# A truncated-oscillator thermal diode: from two levels to the harmonic limit

## Model and result

A model defect sits at the interface between two semiconductor layers and carries one localised vibration of quantum $\hbar\omega$. The phonons of the left layer ($b=L$) and of the right layer ($b=R$) are two heat baths at temperatures $T_L$ and $T_R$, with mean occupations

$$n_b=\frac{1}{e^{\hbar\omega/k_BT_b}-1}.$$

The vibration has the $N$ equally spaced levels $m=0,1,\dots,N-1$. Its coupling to each bath is linear in the displacement, with the harmonic matrix elements $\langle m|a|m+1\rangle=\sqrt{m+1}$ kept for these levels. $N=2$ is the two-level junction, $N=3$ is the three-level truncation, and $N\to\infty$ is the harmonic oscillator.

Let $\hbar g_{bj}$ be the coupling energy to phonon mode $j$ of bath $b$, and let

$$\Gamma_b=2\pi\sum_j g_{bj}^2\,\delta(\omega-\omega_{bj})>0 .$$

For weak coupling, Fermi's golden rule gives bath $b$ the rates

$$m\to m+1:\ (m+1)\Gamma_b n_b,\qquad m+1\to m:\ (m+1)\Gamma_b(1+n_b).$$

The baths act independently, so their rates add. The following abbreviations are used:

$$u=\Gamma_Ln_L+\Gamma_Rn_R,\qquad G=\Gamma_L+\Gamma_R,\qquad d=u+G,\qquad \nu=\frac{u}{G}.$$

Upward and downward rates on the rung between $m$ and $m+1$ are then $(m+1)u$ and $(m+1)d$. The steady heat current $J$ is positive when energy enters the vibration from the left bath and leaves it to the right.

The currents to be derived are

$$J_2=\frac{\hbar\omega\,\Gamma_L\Gamma_R(n_L-n_R)}{\Gamma_L(1+2n_L)+\Gamma_R(1+2n_R)},$$

$$J_3=\hbar\omega\,\Gamma_L\Gamma_R(n_L-n_R)\,\frac{d+2u}{d^2+ud+u^2},$$

$$J_\infty=\frac{\hbar\omega\,\Gamma_L\Gamma_R(n_L-n_R)}{\Gamma_L+\Gamma_R}.$$

To compare the two bias directions, let the bath temperatures be $T_h>T_c>0$, with occupations $n_h>n_c>0$. Forward bias ($+$) has the hot bath on the left, and reverse bias ($-$) has it on the right. The rectification ratio is

$$\mathcal R_N=\frac{|J_N^-|}{J_N^+}.$$

The result for $N=2$ and $N=3$ is that $\mathcal R_N=1$ when $\Gamma_L=\Gamma_R$, and

$$1<\mathcal R_N<\frac{\Gamma_L}{\Gamma_R}\qquad\text{when }\Gamma_L>\Gamma_R .$$

The larger current flows when the hot bath is the weakly coupled one. The case $\Gamma_L<\Gamma_R$ follows by exchanging the labels. The harmonic junction has $\mathcal R_\infty=1$ for any couplings.

## First derivation: energy balance and populations

**Step 1: the current as an average.** Let $p_m$ be the steady populations. Bath $b$ feeds energy into the vibration at the rate

$$J_b=\hbar\omega\,\Gamma_b\left[n_bA-(1+n_b)M\right],$$

$$A=\sum_{m=0}^{N-2}(m+1)p_m,\qquad M=\sum_{m=0}^{N-1}m\,p_m .$$

The top level has no upward transition, which is why $A$ stops at $N-2$. Normalisation gives

$$C_N\equiv A-M=\sum_{m=0}^{N-2}p_m-(N-1)p_{N-1}=1-Np_{N-1}.$$

Hence $J_b=\hbar\omega\,\Gamma_b(n_bC_N-M)$.

**Step 2: balance.** In the steady state $J_L+J_R=0$, so $uC_N=GM$, or $M=\nu C_N$. Insertion into $J_L$ gives

$$J_N=\hbar\omega\,\Gamma_L(n_L-\nu)C_N .$$

Since $n_L-\nu=\Gamma_R(n_L-n_R)/G$,

$$J_N=\frac{\hbar\omega\,\Gamma_L\Gamma_R(n_L-n_R)}{\Gamma_L+\Gamma_R}\,C_N,\qquad C_N=1-Np_{N-1}.$$

The truncation enters through the population of the top level.

**Step 3: two levels.** Here $M=p_1$ and $C_2=1-2p_1$, so the balance $p_1=\nu(1-2p_1)$ closes by itself:

$$p_1=\frac{\nu}{1+2\nu},\qquad C_2=\frac{1}{1+2\nu}.$$

With $G(1+2\nu)=\Gamma_L(1+2n_L)+\Gamma_R(1+2n_R)$ this is the stated $J_2$.

**Step 4: three levels and more.** Stationarity of $p_0$ requires $up_0=dp_1$, so there is no net probability flow across the lowest rung. Stationarity of $p_1$ then requires the same of the next rung, and so on upwards. Therefore

$$\frac{p_{m+1}}{p_m}=r,\qquad r=\frac ud=\frac{\nu}{1+\nu}<1,\qquad p_m=\frac{(1-r)r^m}{1-r^N}.$$

The factor becomes

$$C_N=1-\frac{N(1-r)r^{N-1}}{1-r^N}.$$

For $N=3$ the top population is $p_2=\nu^2/(1+3\nu+3\nu^2)$, so

$$C_3=\frac{1+3\nu}{1+3\nu+3\nu^2}.$$

Multiplying numerator and denominator by $G^2$ turns $C_3/G$ into $(d+2u)/(d^2+ud+u^2)$, which is the stated $J_3$. For $N\to\infty$ at fixed $r<1$, $Nr^{N-1}\to0$ and $C_N\to1$, which gives $J_\infty$.

For small $\nu$ the expansions are $C_2=1-2\nu+O(\nu^2)$ and $C_3=1-3\nu^2+O(\nu^3)$. The third level thus removes the deviation from the harmonic current that is linear in $\nu$.

**Step 5: rectification for every finite $N$.** The prefactor of $C_N$ changes sign, but not magnitude, when the baths are exchanged. With

$$\nu_+=\frac{\Gamma_Ln_h+\Gamma_Rn_c}{G},\qquad \nu_-=\frac{\Gamma_Ln_c+\Gamma_Rn_h}{G},$$

the ratio is $\mathcal R_N=C_N(\nu_-)/C_N(\nu_+)$. Equal couplings give $\nu_+=\nu_-$ and $\mathcal R_N=1$. For $\Gamma_L>\Gamma_R$,

$$\nu_+-\nu_-=\frac{(\Gamma_L-\Gamma_R)(n_h-n_c)}{G}>0 .$$

Two monotonic quantities now fix the bounds.

- The top population is $p_{N-1}=1/\sum_{j=0}^{N-1}r^{-j}$. It grows with $r$, hence with $\nu$, so $C_N$ falls with $\nu$. This gives $\mathcal R_N>1$.
- The mean level number is $M=\nu C_N$. Differentiation of $p_m\propto r^m$ gives $r\,dM/dr=\langle m^2\rangle-\langle m\rangle^2>0$, so $\nu C_N$ grows with $\nu$. This gives $\mathcal R_N<\nu_+/\nu_-$.

Finally,

$$\Gamma_L(G\nu_-)-\Gamma_R(G\nu_+)=(\Gamma_L^2-\Gamma_R^2)n_c>0,$$

so $\nu_+/\nu_-<\Gamma_L/\Gamma_R$, and the bound follows for every finite $N\ge2$.

It is the least upper bound. As $n_h\to\infty$ at fixed $n_c$, both values of $r$ tend to 1 and both values of $M$ tend to $(N-1)/2$. Then $\mathcal R_N$ has the same limit as $\nu_+/\nu_-$, namely $\Gamma_L/\Gamma_R$. If instead $N\to\infty$ at fixed bath temperatures, $\mathcal R_N\to1$. The two limits do not commute.

**Step 6: the order of two and three levels.** The quotient

$$\frac{C_3}{C_2}=\frac{1+5\nu+6\nu^2}{1+3\nu+3\nu^2}$$

has the derivative $(2+6\nu+3\nu^2)/(1+3\nu+3\nu^2)^2>0$. Hence $\mathcal R_3<\mathcal R_2$ for the same baths and $\Gamma_L>\Gamma_R$.

## Second derivation: counting quanta

**Step 1: the tilted generator.** Let $q$ be the net number of quanta that have entered from the left bath since time zero. Weight each history by $e^{\chi q}$ with real $\chi$. The terms that transfer probability between levels change to $(m+1)U$ upwards and $(m+1)D$ downwards, where

$$U=\Gamma_Ln_Le^{\chi}+\Gamma_Rn_R,\qquad D=\Gamma_L(1+n_L)e^{-\chi}+\Gamma_R(1+n_R).$$

The terms for the loss of probability from a level keep $u$ and $d$. For finite $N$ the resulting matrix $W(\chi)$ is tridiagonal with positive products of opposite off-diagonal elements. Its eigenvalues are therefore real and distinct, and they vary smoothly with $\chi$.

At $\chi=0$ the largest eigenvalue is $\lambda=0$, by conservation of probability. Near $\chi=0$ the mean weight is

$$\langle e^{\chi q}\rangle=c(\chi)e^{\lambda(\chi)t}+\text{terms smaller by factors that decay exponentially in }t,$$

with $c(0)=1$. Differentiation at $\chi=0$ gives $\langle q\rangle/t\to\lambda'(0)$ at long times, so $J_N=\hbar\omega\,\lambda'(0)$.

**Step 2: one product carries the bias.** The determinant of a tridiagonal matrix contains its off-diagonal elements through the products of opposite pairs. Here these are multiples of $P=UD$. At $\chi=0$, $P=ud$ and

$$P'(0)=\Gamma_Ln_Ld-\Gamma_L(1+n_L)u=\Gamma_L\Gamma_R(n_L-n_R).$$

**Step 3: two levels.** The characteristic equation is

$$(\lambda+u)(\lambda+d)-P=0 .$$

Differentiation at $\chi=0$, $\lambda=0$ gives $(u+d)\lambda'(0)=P'(0)$. Since $u+d=\Gamma_L(1+2n_L)+\Gamma_R(1+2n_R)$, this is $J_2$.

**Step 4: three levels.** The generator is

$$W=\begin{pmatrix}-u&D&0\\U&-d-2u&2D\\0&2U&-2d\end{pmatrix},$$

and $F=\det(\lambda-W)$ is

$$F=(\lambda+u)\left[(\lambda+d+2u)(\lambda+2d)-4P\right]-P(\lambda+2d).$$

At $\lambda=0$ and $P=ud$ one finds $F=0$ and

$$\frac{\partial F}{\partial\lambda}=2(d^2+ud+u^2),\qquad \frac{\partial F}{\partial P}=-2(d+2u).$$

Implicit differentiation of $F=0$ yields

$$\lambda'(0)=\frac{d+2u}{d^2+ud+u^2}\,P'(0),$$

which is $J_3/\hbar\omega$.

**Step 5: the harmonic limit.** On the infinite ladder consider the mean of $y^me^{\chi q}$ with a constant $y$. Its time derivative is the mean of

$$y^me^{\chi q}\left\{(m+1)(Uy-u)+m\left(\frac Dy-d\right)\right\}.$$

The terms proportional to $m$ cancel if $Uy^2-(u+d)y+D=0$. The mean then grows as $e^{\lambda t}$ with $\lambda=Uy-u$. On the branch with $y=1$ at $\chi=0$,

$$\lambda(\chi)=\frac{G-\sqrt{(u+d)^2-4P(\chi)}}{2}.$$

Differentiating the growth law at $\chi=0$ gives $\frac{d}{dt}\left[\langle q\rangle+y'(0)\langle m\rangle\right]=\lambda'(0)$. In the steady state $\langle m\rangle$ is constant, so $J_\infty=\hbar\omega\,\lambda'(0)$. At $\chi=0$ the root equals $d-u=G$, hence $\lambda'(0)=P'(0)/G$, which is the stated $J_\infty$.

**Step 6: rectification from the denominators.** Write each current as $J_N=\hbar\omega\,P'(0)/K_N$. Exchange of the baths reverses $P'(0)$ and leaves $G$ unchanged, so $\mathcal R_N=K_N^+/K_N^-$. The constant $K_\infty=G$ gives $\mathcal R_\infty=1$.

For two levels, with $\Gamma_L>\Gamma_R$,

$$K_2^+-K_2^-=2(\Gamma_L-\Gamma_R)(n_h-n_c)>0,$$

$$\Gamma_LK_2^--\Gamma_RK_2^+=(\Gamma_L^2-\Gamma_R^2)(1+2n_c)>0 .$$

These are the lower and the upper bound on $\mathcal R_2$.

For three levels, insertion of $d=u+G$ and division give

$$K_3=u+\frac{2G}{3}+\frac{G^2}{3(3u+G)},\qquad \frac{dK_3}{du}=1-\frac{G^2}{(3u+G)^2}.$$

The slope lies between 0 and 1 for $u>0$, and $K_3>u$. Since $u_+>u_-$ for $\Gamma_L>\Gamma_R$,

$$1<\frac{K_3^+}{K_3^-}<1+\frac{u_+-u_-}{K_3^-}<\frac{u_+}{u_-}.$$

The last fraction is below $\Gamma_L/\Gamma_R$, because $\Gamma_Lu_--\Gamma_Ru_+=(\Gamma_L^2-\Gamma_R^2)n_c>0$. For equal couplings $u_+=u_-$, and both ratios are 1.

## A numerical junction

Let the model defect have an assumed quantum $\hbar\omega=$ 25 meV and assumed couplings $\Gamma_L=$ 4 × 10⁹ s$^{-1}$ and $\Gamma_R=$ 10⁹ s$^{-1}$. The baths are at $T_h=$ 600 K and $T_c=$ 300 K, so that $n_h=$ 1.61 and $n_c=$ 0.613. The weighted occupations are $\nu_+=$ 1.41 and $\nu_-=$ 0.812.

| Levels $N$ | $J_N^+$ (W) | $\lvert J_N^-\rvert$ (W) | $\mathcal R_N$ |
|---|---|---|---|
| 2 | 8.35 × 10⁻¹³ | 1.21 × 10⁻¹² | 1.45 |
| 3 | 1.49 × 10⁻¹² | 2.02 × 10⁻¹² | 1.36 |
| 6 | 2.62 × 10⁻¹² | 3.00 × 10⁻¹² | 1.14 |
| $\infty$ | 3.19 × 10⁻¹² | 3.19 × 10⁻¹² | 1 |

The bound is $\Gamma_L/\Gamma_R=$ 4.00. In this model the currents rise towards the harmonic value down the table, while the rectification ratio falls towards 1. For the finite ladders listed, the total rate of leaving any level is below one hundredth of $\omega$.

Step 5 of the first derivation is illustrated by plotting $\mathcal R_N$ against the occupation $n_h$ of the hot bath, with $n_c=$ 0.613 and $\Gamma_L/\Gamma_R=$ 4.00 held fixed. Every finite ladder approaches the bound $\Gamma_L/\Gamma_R$ as $n_h$ grows, while the harmonic junction stays at 1. The longer the ladder, the larger the $n_h$ at which its ratio leaves the harmonic value, which shows why the two limits do not commute.

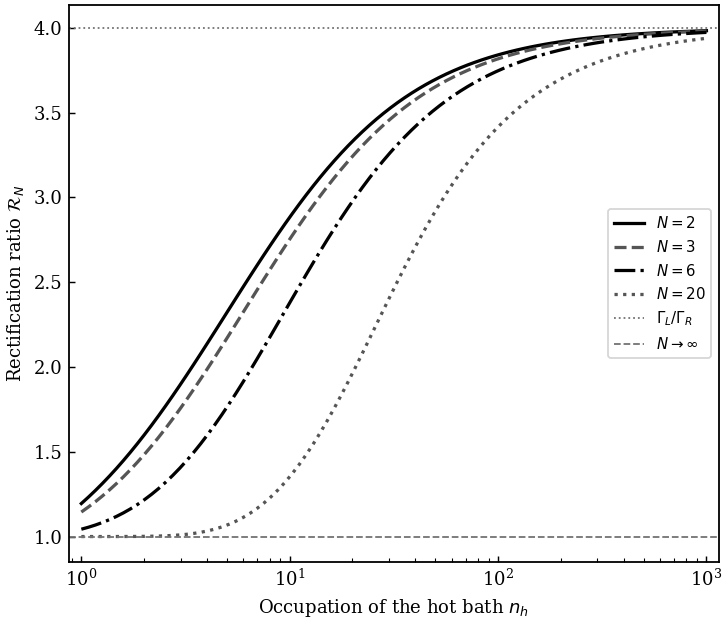

## What each route assumes

Both routes share the following premises.

- The coupling is weak enough for golden-rule rates and for baths without memory on the time scale of the transitions.
- Each bath stays in equilibrium at its own temperature, and the two baths are uncorrelated, so their rates add.
- One phonon is exchanged per transition, and $\Gamma_L$ and $\Gamma_R$ do not depend on temperature or on the direction of the bias.
- The levels are equally spaced, and the squared matrix elements grow as $m+1$ up to the truncation.

The limit $n_h\to\infty$ is compatible with weak coupling at finite $N$ if both $\Gamma_b$ are reduced by a common factor as $n_h$ grows. This factor cancels from $\mathcal R_N$.

The first route further assumes a steady state with normalised populations. For two levels, energy balance and normalisation suffice. For more levels it also uses the absence of net probability flow across each rung, which follows from nearest-level transitions on a ladder with a lowest level. It needs mean energy flows and no statistics of single transfers.

The second route assumes that each transition can be assigned to one bath, so that $q$ is defined. For finite $N$ it uses long times and a largest eigenvalue that is separate from the others and smooth in $\chi$. It does not require the steady populations. For the infinite ladder it assumes instead that the mean of $y^me^{\chi q}$ is finite and differentiable near $\chi=0$, and that a steady state with finite $\langle m\rangle$ exists.